# Relaxation energy from the bias slopes of capture and emission

**The claim.** A hole trap in the SiON gate oxide of a small pMOSFET switches between a neutral and a positively charged state. Let $t_c$ be its mean capture time, $t_e$ its mean emission time and $V$ the gate voltage measured from the source. For classical multiphonon transfer between equal parabolas, the magnitudes $s_c$ and $s_e$ of the two logarithmic bias slopes, taken at constant hole density, obey

$$\frac{s_c-s_e}{s_c+s_e}=\frac{D}{E_R},\qquad |D|<E_R .$$

Here $E_R$ is the relaxation energy and $D$ the energy difference between the charged and the neutral minimum. The comments below fix the meaning of each symbol, derive the relation twice, and turn it into a value of $E_R$.

## Comments on the symbols

**"Energy difference": where is the hole?** Both states must contain the same particles. The neutral state is the neutral defect plus a hole at the valence-band edge of the channel. The charged state is the defect after it has taken up that hole. With $E$ the energy at the respective minimum,

$$D=E(\text{charged})-E(\text{neutral}).$$

A positive $D$ means that capture leads uphill.

**"Relaxation energy": in which state?** Start at the neutral minimum and change the charge state with the atoms held in place. The energy then released on the way to the charged minimum is $E_R$. Parabolas of equal curvature give the same energy for the reverse process, so one $E_R$ serves both.

**"Bias slope": why does $D$ move?** The charged state carries the charge $+e$. Raising $V$ raises the electrostatic potential at the trap relative to the channel interface, and hence the energy of this state. Write

$$\frac{dD}{dV}=e\lambda,\qquad \lambda>0,$$

where $\lambda$ is the part of a change in $V$ that appears between the interface and the trap. A more negative gate therefore lowers $D$.

**"At constant carrier density": how, if the gate also changes the density?** Let $p$ be the hole density at the interface and $N_v$ the effective density of states of the valence band. The holes are taken as nondegenerate and exchanged at the band edge. The capture rate is then proportional to $p$, and the emission rate to $N_v$. The product $p\,t_c$ no longer contains the density, so the slopes meant in the claim are

$$c=\frac{d\ln(p\,t_c)}{dV},\qquad \epsilon=\frac{d\ln t_e}{dV},\qquad s_c=|c|,\quad s_e=|\epsilon| .$$

Holding $p$ constant is thus a partial derivative. It is obtained by multiplying each capture time by the density at its own bias.

## First derivation: the crossing point

**Set the scale of the coordinate.** Let one configuration coordinate $x$ have stiffness $k$, and let the minima lie at $x=0$ and $x=a$. With $q=x/a$ and $E_R=\tfrac12ka^2$, the two energies are

$$U_n=E_Rq^2,\qquad U_c=D+E_R(q-1)^2 .$$

**Find the crossing.** Setting $U_n=U_c$ cancels the quadratic terms and leaves $0=D+E_R-2E_Rq$. The crossing lies at

$$q^*=\frac{E_R+D}{2E_R}.$$

For $|D|<E_R$ this gives $0<q^*<1$, a point between the minima.

**Read off the barriers.** Capture starts at the neutral minimum, whose energy is zero. Emission starts at the charged minimum, whose energy is $D$. The heights of the crossing above these points are

$$B_c=E_Rq^{*2}=\frac{(E_R+D)^2}{4E_R},\qquad B_e=E_R(1-q^*)^2=\frac{(E_R-D)^2}{4E_R}.$$

Their difference is $B_c-B_e=D$.

**Write the times.** Let $k_B$ be the Boltzmann constant and $T$ the temperature. With a rate coefficient $C$ that does not depend on bias,

$$\frac1{t_c}=p\,C\,e^{-B_c/k_BT},\qquad \frac1{t_e}=N_v\,C\,e^{-B_e/k_BT}.$$

The same $C$ appears twice because of detailed balance. In equilibrium the ratio of charged to neutral occupation is $(p/N_v)e^{-D/k_BT}$ when the ratio of the state degeneracies is one. It must equal $t_e/t_c$, and with $B_c-B_e=D$ it does.

**Differentiate.** Since $dq^*/dD=1/(2E_R)$, the chain rule gives

$$\frac{dB_c}{dD}=q^*,\qquad \frac{dB_e}{dD}=-(1-q^*).$$

The signed bias slopes follow as

$$c=\frac{e\lambda}{k_BT}\,q^*,\qquad \epsilon=-\frac{e\lambda}{k_BT}\,(1-q^*).$$

**Take the magnitudes.** For $0<q^*<1$ the capture slope is positive and the emission slope negative. Hence $s_c$ is proportional to $q^*$ and $s_e$ to $1-q^*$, with the same factor, and

$$\frac{s_c-s_e}{s_c+s_e}=q^*-(1-q^*)=2q^*-1=\frac{D}{E_R}.$$

The slope ratio therefore measures how far the crossing lies from the midpoint between the two minima.

Energy, counted from the neutral minimum, is plotted against $q$ for both charge states, with $E_R=$ 2 eV and an assumed $D=$ 0.3 eV. The charged minimum lies higher than the neutral one, and the curves cross at $q^*=$ 0.575, on the charged side of the midpoint.

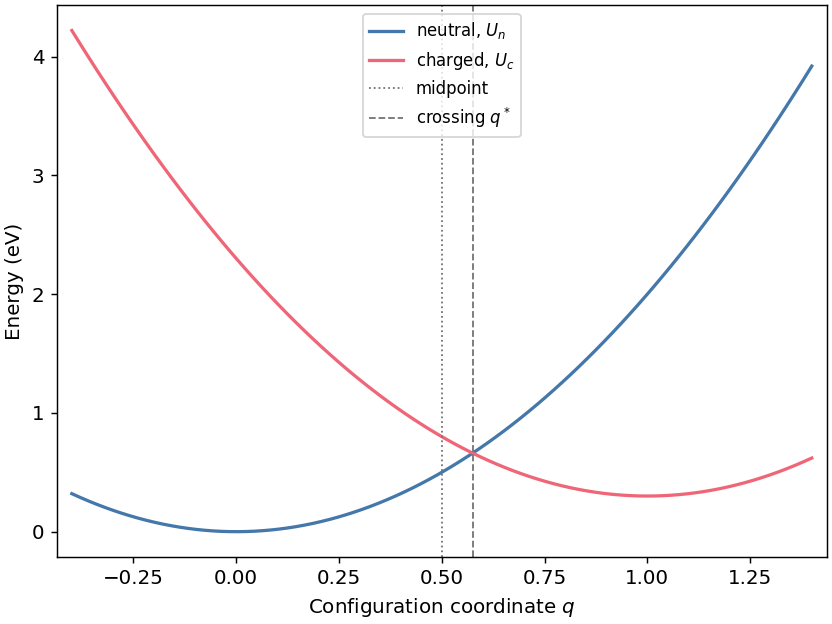

## Second derivation: the fluctuating energy gap

**Drop the single coordinate and the barrier.** Let many independent modes $x_i$ with stiffness $k_i$ couple to the charge state, and let $a_i$ be the displacement of mode $i$:

$$U_n=\sum_i\tfrac12k_ix_i^2,\qquad U_c=D+\sum_i\tfrac12k_i(x_i-a_i)^2 .$$

The relaxation energy is now $E_R=\sum_i\tfrac12k_ia_i^2$.

**Follow the vertical gap.** Define $X=U_c-U_n$ at fixed positions of the atoms. The squares of $x_i$ cancel, and

$$X=D+E_R-\sum_ik_ia_ix_i .$$

The gap is linear in the coordinates. This step uses the equal curvatures.

**Find its distribution before capture.** In the neutral state, classical thermal equilibrium makes each $x_i$ an independent Gaussian variable with mean zero and variance $k_BT/k_i$. A linear combination of such variables is Gaussian too. The mean and variance of $X$ are

$$m_n=D+E_R,\qquad \sigma^2=\sum_ik_i^2a_i^2\,\frac{k_BT}{k_i}=2E_Rk_BT .$$

**Find its distribution before emission.** In the charged state the mean of $x_i$ is $a_i$, while its variance is unchanged. Since $\sum_ik_ia_i^2=2E_R$,

$$m_c=D+E_R-2E_R=D-E_R,$$

with the same $\sigma^2$.

**Connect the gap to the rates.** Fermi's golden rule with classical atoms conserves energy at fixed positions, so transfer takes place at $X=0$. Let $f_n$ and $f_c$ be the probability densities of $X$ in the two states, and $M$ the electronic matrix element for a band state normalised in the volume $\Omega$. With $K=(2\pi/\hbar)|M|^2\Omega$,

$$\frac1{t_c}=p\,K f_n(0),\qquad \frac1{t_e}=N_v\,K f_c(0).$$

**Differentiate the densities.** A Gaussian of mean $m$ and variance $\sigma^2$ has at zero the density

$$f(0)=\frac{1}{\sqrt{2\pi\sigma^2}}\,e^{-m^2/2\sigma^2},\qquad \frac{d\ln f(0)}{dm}=-\frac{m}{\sigma^2}.$$

A change in $D$ shifts both means by the same amount and leaves $\sigma^2$ as it is. For constant $K$ this yields

$$c=e\lambda\,\frac{m_n}{\sigma^2}=e\lambda\,\frac{E_R+D}{2E_Rk_BT},\qquad \epsilon=e\lambda\,\frac{m_c}{\sigma^2}=-e\lambda\,\frac{E_R-D}{2E_Rk_BT}.$$

**Combine.** For $|D|<E_R$ the two means have opposite signs, so $s_c$ is proportional to $m_n$ and $s_e$ to $-m_c$. Then

$$\frac{s_c-s_e}{s_c+s_e}=\frac{m_n+m_c}{m_n-m_c}=\frac{2D}{2E_R}=\frac{D}{E_R}.$$

In this picture the slope ratio is the midpoint of the two mean gaps divided by half their separation.

## What each route assumes

**Shared premises.** Both routes take classical atoms, equal curvatures in the two charge states, nondegenerate holes exchanged at the band edge, and $E_R$ and $T$ independent of bias. Both need $\lambda\neq0$, since otherwise the ratio is zero over zero. The value of $\lambda$ cancels, and so does $k_BT$.

**The crossing-point route.** It assumes one coordinate and a rate of Arrhenius form, with the crossing height as barrier and a bias-independent coefficient $C$. It does not need the golden rule. If electronic coupling lowers both barriers by the same bias-independent energy, the resulting factor can be absorbed in $C$ and the slopes stay as they are.

**The energy-gap route.** It assumes coupling weak enough for the golden rule, a matrix element independent of bias and of the atomic positions, and thermal equilibrium of the modes before each transfer. It needs neither a single coordinate nor a reaction path.

**Why one coordinate gives the answer of many.** Minimise $U_n$ on the surface $X=0$, where $\sum_ik_ia_ix_i=D+E_R$. A Lagrange multiplier gives $k_ix_i=s\,k_ia_i$, hence $x_i=s\,a_i$. The constraint then requires $2E_Rs=D+E_R$, so $s=q^*$ and the minimum energy is $E_Rq^{*2}=B_c$. The straight line between the minima thus passes through the lowest crossing point.

**If the common coefficient depends on bias.** Let $\chi=d\ln C/dV$, or $d\ln K/dV$ in the second route. Both signed slopes change by $-\chi$. Their difference $c-\epsilon=e\lambda/k_BT$ is untouched, but their sum changes by $-2\chi$, and

$$\frac{c+\epsilon}{c-\epsilon}=\frac{D}{E_R}-\frac{2\chi k_BT}{e\lambda}.$$

A constant coefficient is therefore a premise of the result, even though the same coefficient enters both times.

## Comments on use

**Where does the condition $|D|<E_R$ enter?** It enters through the magnitudes. The signed relation

$$\frac{c+\epsilon}{c-\epsilon}=\frac{D}{E_R}$$

follows from the slope formulas for either sign of $E_R-|D|$. For $|D|>E_R$ the two slopes have the same sign, and the ratio formed with magnitudes becomes $E_R/D$ instead. The signs of the slopes thus show which case applies.

**The ratio gives $D/E_R$. Where does $E_R$ itself come from?** The times supply $D$. Dividing the two rate expressions gives

$$D=k_BT\ln\frac{p\,t_c}{N_v\,t_e},\qquad E_R=D\,\frac{s_c+s_e}{s_c-s_e}\quad(D\neq0).$$

**Equal times are not equal slopes.** At $t_c=t_e$ the first formula gives $D=-k_BT\ln(N_v/p)$, which is negative for $p<N_v$. There $s_c<s_e$. The slopes become equal at $D=0$, where $p\,t_c=N_v\,t_e$.

**What if $D=0$?** The slope ratio is then zero for every $E_R$, and the curvature can supply the missing information. For constant $\lambda$,

$$\kappa=\frac{d^2\ln(p\,t_c)}{dV^2}=\frac{(e\lambda)^2}{2E_Rk_BT}.$$

With $s_c+s_e=e\lambda/k_BT$ this becomes

$$E_R=\frac{k_BT\,(s_c+s_e)^2}{2\kappa}.$$

**A model trap in numbers.** Take $E_R=$ 2 eV and $T=$ 300 K. Assume $D=$ 0.3 eV at the operating bias and $\lambda=$ 0.4. These values define a model of a hole trap in a SiON pMOSFET, and the results below belong to that model.

| Quantity | Value |
|---|---|
| Crossing position $q^*$ | 0.575 |
| Capture barrier $B_c$ | 0.661 eV |
| Emission barrier $B_e$ | 0.361 eV |
| Capture slope $s_c$ | 8.90 V⁻¹ |
| Emission slope $s_e$ | 6.58 V⁻¹ |
| Slope ratio | 0.150 |
| Corrected time ratio $p\,t_c/(N_vt_e)$ | 1.10 × 10⁵ |

**Slopes from finite steps.** Measure at the voltages $V_0-\Delta$ and $V_0+\Delta$ around the operating bias $V_0$. For constant $\lambda$, $D$ changes linearly, and

$$(E_R+D+e\lambda\Delta)^2-(E_R+D-e\lambda\Delta)^2=4(E_R+D)\,e\lambda\Delta .$$

The difference of $\ln(p\,t_c)$ between the two voltages, divided by $2\Delta$, therefore equals the slope at $V_0$ without a step-size error. The same algebra holds for $\ln t_e$. With $\Delta=$ 0.1 V, the model's $p\,t_c$ rises by a factor of 5.93 from the lower to the upper voltage, while $t_e$ falls by a factor of 3.73. The logarithms of these factors, divided by $2\Delta$, return the slopes in the table. Together with $D$ from the time ratio they give $E_R=$ 2 eV.

**What an uncorrected capture slope does.** In the pMOSFET a more negative gate raises $p$. Put $s_p=-d\ln p/dV>0$. Since $\ln t_c=\ln(p\,t_c)-\ln p$, the slope of the bare capture time is $s_c+s_p$. Used in place of $s_c$, with $D$ still correct, it yields

$$E_R'=D\,\frac{s_c+s_p+s_e}{s_c+s_p-s_e}.$$

For an assumed $s_p=$ 1 V⁻¹ the model trap returns $E_R'=$ 1.49 eV, which is below the value put in. The density correction belongs in the slope as well as in $D$.

**How slope errors are passed on.** At fixed $D$, differentiating the formula for $E_R$ gives

$$\frac{\partial\ln E_R}{\partial\ln s_c}=-\frac{2s_cs_e}{s_c^2-s_e^2}=-\frac{1-r^2}{2r},\qquad r=\frac{D}{E_R}.$$

The derivative with respect to $\ln s_e$ has the opposite sign. For the model trap its magnitude is 3.26: to first order, a small relative error in one slope is multiplied by this factor in $E_R$. The factor grows without bound as $D$ approaches zero. An equal relative error in both slopes cancels, because $E_R$ depends on the slopes through their ratio.